THERMAL ENHANCEMENT OF TUNNELLING THROUGH A FILAMENT GAP

1. Statement

A conducting filament in a resistive memory cell is interrupted by an oxide gap. Electrons cross the gap by elastic tunnelling with transmission probability D(ε), where ε is the electron energy measured from the common Fermi level μ of the two filament ends. Let ln D be linear in energy,

D(ε) = D₀ exp(cε),

with D₀ and c independent of temperature. Then the linear conductance G(T) obeys

G(T)/G(0) = πckT / sin(πckT), for 0 < ckT < 1.

Here k is Boltzmann's constant and G(0) is the limit of G for T → 0. For a rectangular barrier of width d, with its top at height φ above μ and tunnelling mass m, the slope at the Fermi level is

c = (d√2/ħ) √(m/φ),

if D is taken as the semiclassical exponential with an energy-independent prefactor.

Throughout, e > 0 is the elementary charge, f(ε) = 1/(1 + exp(ε/kT)) is the Fermi function, and a = ckT is the dimensionless slope.

2. Values for a model gap

The model represents a gap in a HfO₂ filament by a rectangular barrier with d = 1.5 nm and φ = 1 eV. The tunnelling mass is assumed to be 0.5 free-electron masses, and the prefactor of D is set to one. The numbers below belong to this model.

The slope is c = 5.43 per eV. The transmission at the Fermi level is D₀ = 1.91 × 10⁻⁵, so one spin-degenerate channel has G(0) = (2e²/h)D₀ = 1.48 × 10⁻⁹ S. The formula gives:

T = 300 K: ckT = 0.140, G(T)/G(0) = 1.033
T = 450 K: ckT = 0.211, G(T)/G(0) = 1.077
T = 600 K: ckT = 0.281, G(T)/G(0) = 1.143

The condition ckT = 1 corresponds to T = 2136 K, which lies above all three temperatures.

3. Common starting point

Let the left filament end have chemical potential μ + eV and the right end μ, both at temperature T. For one spin-degenerate channel, the Landauer formula gives the magnitude of the current as

I(V) = (2e/h) ∫ D(ε,V) [f(ε − eV) − f(ε)] dε.

Integrals without written limits run from −∞ to +∞. The bracket vanishes at V = 0. A change of D that is of first order in V therefore changes I in second order, and the linear conductance G = dI/dV at V = 0 can be found with D(ε) taken at zero bias.

Slope of the rectangular barrier. Inside the barrier the decay constant at energy ε < φ is √(2(φ − ε)m)/ħ. The semiclassical exponential gives

ln D(ε) = −2(d/ħ) √(2(φ − ε)m) + constant.

Differentiation yields

d ln D/dε = 2(d/ħ) m/√(2(φ − ε)m) = (d√2/ħ) √(m/(φ − ε)),

which at ε = 0 is the stated c. The linear law replaces ln D by its tangent at the Fermi level.

4. First derivation: thermal average and beta function

Step 1. To first order in V,

f(ε − eV) − f(ε) = eV (−df/dε).

Hence

G(T) = (2e²/h) ∫ D(ε) (−df/dε) dε.

The conductance is the transmission averaged with the weight −df/dε, whose integral is 1. For T → 0 this weight contracts to the point ε = 0, so G(0) = (2e²/h)D₀.

Step 2. Insert D(ε) = D₀ exp(cε) and set x = ε/kT:

G(T)/G(0) = ∫ exp(ax) / (4 cosh²(x/2)) dx.

For large positive x the integrand falls as exp(−(1 − a)x), and for large negative x as exp(−(1 + a)|x|). The integral converges for −1 < a < 1.

Step 3. Take the occupation itself as the variable, u = 1/(1 + exp x). Then

exp x = (1 − u)/u, and dx / (4 cosh²(x/2)) = −du.

As x runs from −∞ to +∞, u runs from 1 to 0. The minus sign reverses the limits, and

G(T)/G(0) = ∫₀¹ (1 − u)^a u^(−a) du.

Step 4. This is Euler's beta integral B(1 − a, 1 + a):

G(T)/G(0) = Γ(1 − a) Γ(1 + a) / Γ(2).

With Γ(2) = 1 and Γ(1 + a) = aΓ(a), this becomes aΓ(a)Γ(1 − a). The reflection formula Γ(a)Γ(1 − a) = π/sin(πa), valid for 0 < a < 1, gives

G(T)/G(0) = πa/sin(πa).

This is the stated result.

5. Second derivation: shifted current and contour integral

This route computes a current at finite V first. It uses neither the derivative of the Fermi function nor the gamma function.

Step 1. Hold D at its zero-bias form D₀ exp(cε), and define

F(T) = ∫ exp(cε) f(ε) dε.

The integrand falls as exp(cε) towards −∞ and as exp(−(1/kT − c)ε) towards +∞, so F exists for 0 < a < 1. In the term from the left end, substitute ε = ε′ + eV:

∫ exp(cε) f(ε − eV) dε = exp(ceV) F(T).

The current with D held fixed is therefore

I_fixed(V) = (2e/h) D₀ [exp(ceV) − 1] F(T).

By section 3, I_fixed has the same slope at V = 0 as I. Differentiation gives

G(T) = (2e²/h) D₀ c F(T).

Step 2. For T → 0 the Fermi function becomes a step, and F(0) is the integral of exp(cε) from −∞ to 0, which is 1/c. Therefore G(0) = (2e²/h)D₀ and

G(T)/G(0) = cF(T) = aJ, with J = ∫ exp(ax)/(1 + exp x) dx.

Step 3. Consider h(z) = exp(az)/(1 + exp z) on the rectangle with corners −L, L, L + 2πi and −L + 2πi, traversed anticlockwise. On the right side |h| is at most exp(aL)/(exp L − 1), and on the left side at most exp(−aL)/(1 − exp(−L)). Both bounds vanish for L → ∞ when 0 < a < 1, while the sides keep the length 2π. Their contributions vanish.

On the upper side h(x + 2πi) = exp(2πia) h(x), and the direction of travel is reversed. The whole contour integral thus tends to

[1 − exp(2πia)] J.

Step 4. The denominator vanishes at odd multiples of iπ, of which iπ lies inside the rectangle. With z = iπ + w,

h = exp(iπa) exp(aw)/(1 − exp w).

Since 1 − exp w = −w + O(w²), the residue is −exp(iπa). The residue theorem gives

[1 − exp(2πia)] J = −2πi exp(iπa).

Dividing both sides by −exp(iπa) gives

[exp(iπa) − exp(−iπa)] J = 2πi.

The bracket equals 2i sin(πa), so J = π/sin(πa). With G(T)/G(0) = aJ,

G(T)/G(0) = πa/sin(πa),

in agreement with the first derivation.

6. What each route assumes

Both routes assume elastic tunnelling between two ends at the same temperature, linear response, and values of μ, D₀ and c that do not change with temperature. Both extend the exponential law for D to all energies. They differ in where this extension enters.

First route. The law enters through the product exp(ax)/(4 cosh²(x/2)), which falls off exponentially far above and far below the Fermi level. Because 1/(4 cosh²(x/2)) < exp(−|x|), the energies above XkT, with X > 0, contribute less than

exp(−(1 − a)X)/(1 − a)

to the ratio. The energies below −XkT contribute less than exp(−(1 + a)X)/(1 + a). The integral also covers negative slopes down to a = −1, and for a = 0 it equals 1.

Second route. The two ends are treated separately, and each term contains all occupied states below the Fermi level. The integral F therefore needs c > 0 as well as ckT < 1. The shift of the variable needs a law without a lower band edge. If F is cut off at an energy B below the Fermi level, it loses less than exp(−cB)/c. Since cF(T) = πa/sin(πa) is larger than 1, the relative loss of F is less than exp(−cB). For a single channel this lower tail is a device of the method: it cancels in the difference of the two Fermi functions, as the first route shows.

Transverse modes. The integral F acquires a direct meaning in a wide gap with many transverse modes. Let W be the energy of motion normal to the gap, measured from μ, and let E⊥ ≥ 0 be the transverse energy. Assume that D depends on W alone as D₀ exp(cW), and that the modes have a constant density in E⊥. The conductance is then proportional to the integral of D(W)[−f′(W + E⊥)] over W and E⊥. Integration over E⊥ from 0 to ∞ turns the bracket into f(W), and what remains is D₀F(T). Its ratio to the value at T = 0 is cF(T), so the wide gap has the same thermal factor πa/sin(πa). Here the lower tail of F consists of states that carry current, and cB must be large for the formula to hold.

7. Consequences

Low temperature. Expansion of y/sin y with y = πckT gives

G(T)/G(0) = 1 + (πckT)²/6 + …

For the rectangular barrier the first correction is π²md²(kT)²/(3ħ²φ). It grows with the square of the gap width and is inversely proportional to the barrier height.

Apparent activation energy. Define E_A = −d ln G/d(1/kT), the local slope of an Arrhenius plot. Since this equals kT · d ln G/d ln T, the result gives

E_A = kT [1 − πa cot(πa)].

For 0 < a < 1/2 the cotangent is positive, so E_A is smaller than kT. In the model gap E_A is 1.70 meV at 300 K and 14.2 meV at 600 K. Both values lie below the barrier height: an Arrhenius slope of this conductance does not measure φ.

Temperature for a chosen enhancement. The function y/sin y has the derivative (sin y − y cos y)/sin² y. The numerator is zero at y = 0 and has the positive derivative y sin y for 0 < y < π, so y/sin y rises throughout this interval. Each enhancement above 1 thus belongs to one temperature. For G(T)/G(0) = 1.1 the root is y = 0.749, and T = y/(πck) = 509 K in the model gap.

8. Effect of the curvature of ln D

The tangent can be compared with the full semiclassical exponent of the same barrier. Let κ = d√(2φm)/ħ, so that c = κ/φ. For ε < φ,

D(ε)/D₀ = exp{2κ[1 − √(1 − ε/φ)]}.

Above the barrier set D = 1, hence D/D₀ = exp(2κ). The thermal average of section 4 then becomes

G(T)/G(0) = ∫ exp{2κ[1 − √(1 − ε/φ)]} (−df/dε) dε + exp(2κ) f(φ),

with the integral taken over ε < φ. Numerical integration for the model gap gives:

T = 300 K: 1.037 with the full exponent, 1.033 with the tangent
T = 450 K: 1.087 with the full exponent, 1.077 with the tangent
T = 600 K: 1.167 with the full exponent, 1.143 with the tangent

The full exponent gives the larger ratio at each of these temperatures. The expansion

ln(D/D₀) = cε + cε²/(4φ) + …

shows the origin of the difference: the quadratic term is positive on both sides of the Fermi level and raises the thermal average.

The full exponent and its tangent at the Fermi level are compared in the plot of G(T)/G(0) against temperature, with d = 1.5 nm, φ = 1 eV and a tunnelling mass of 0.5 free-electron masses held fixed. Both curves start close to 1, and the one for the full exponent rises faster, so the tangent underestimates the enhancement more and more as the gap gets hotter.

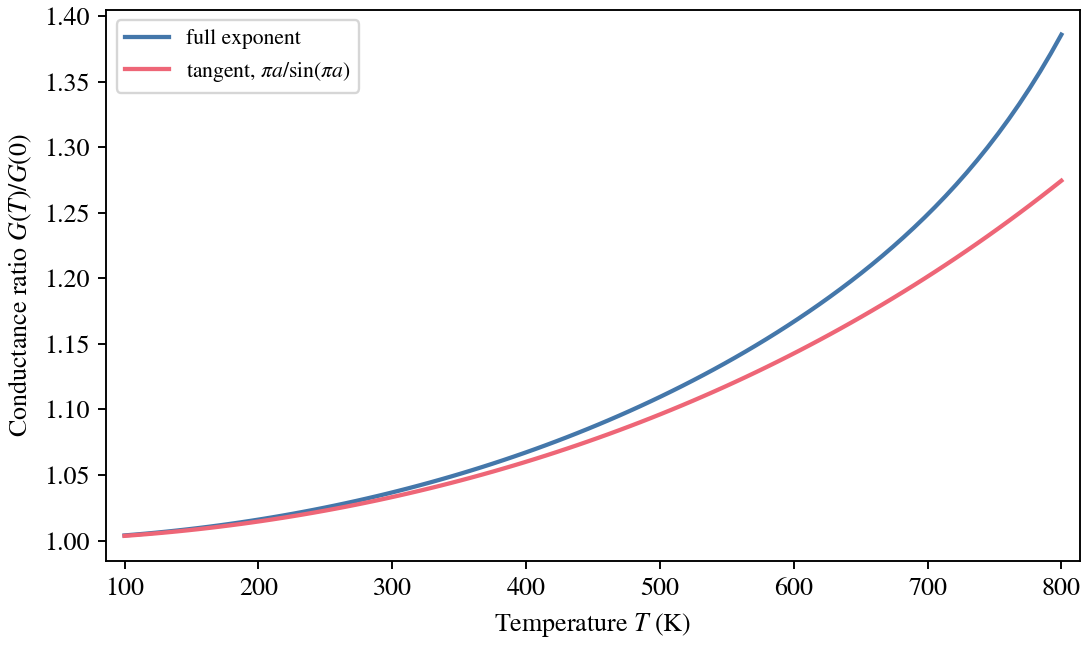

